An electron in a thin silicon film is confined across the thickness $t$. If the walls are taken as impenetrable, half a wavelength fits exactly between them, and the lowest energy is

$$E_1=\frac{\pi^2\hbar^2}{2m_z t^2},$$

where $m_z$ is the electron's effective mass across the film. In silicon this mass depends on the direction of motion, and so on the crystal face of the film.

A real oxide wall has finite height, so the wave leaks a little way into it. The effective well is wider than $t$, and the true level lies lower. The map shows by how much the simple formula overshoots a model with 3.14 eV barriers and a flat potential inside the film.

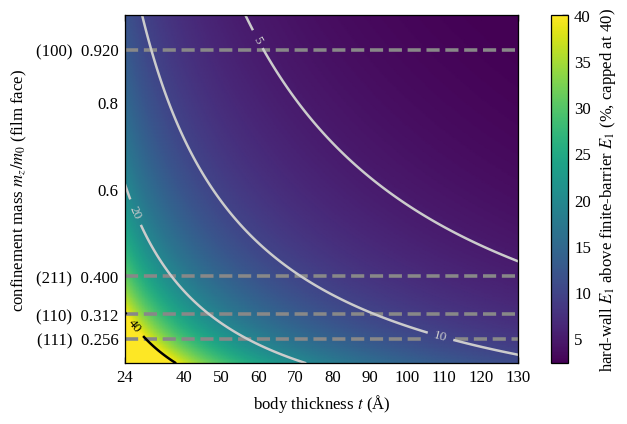

Suppose an error of 10% is acceptable. Follow the contour marked 10. It cuts the (100) line near $t=31$ Å, where the product $(m_z/m_0)\,t$ is $0.92\times31\approx29$ Å ($m_0$ is the free-electron mass). Now read off its crossing with the (211) line and form the same product. The two agree closely, which gives a working rule:

$$\frac{m_z}{m_0}\,t\gtrsim 29\ \text{Å}\quad\text{for an error below about 10\%}.$$

On the (111) face the film must therefore be thicker than about $29/0.256\approx113$ Å.

Why a product? Thickness enters because a fixed leakage matters less in a wide well. Mass enters at the wall, where the wave's slope divided by the mass must match on both sides. A heavier electron in the film meets this condition with a smaller amplitude at the wall, as if the well had been widened by less. The extra width is nearly proportional to $1/m_z$, so its share of the thickness goes as $1/(m_z t)$.

The error should then halve when the thickness doubles. Test this along the (100) line, going from the contour marked 10 to the one marked 5.

A run of the calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
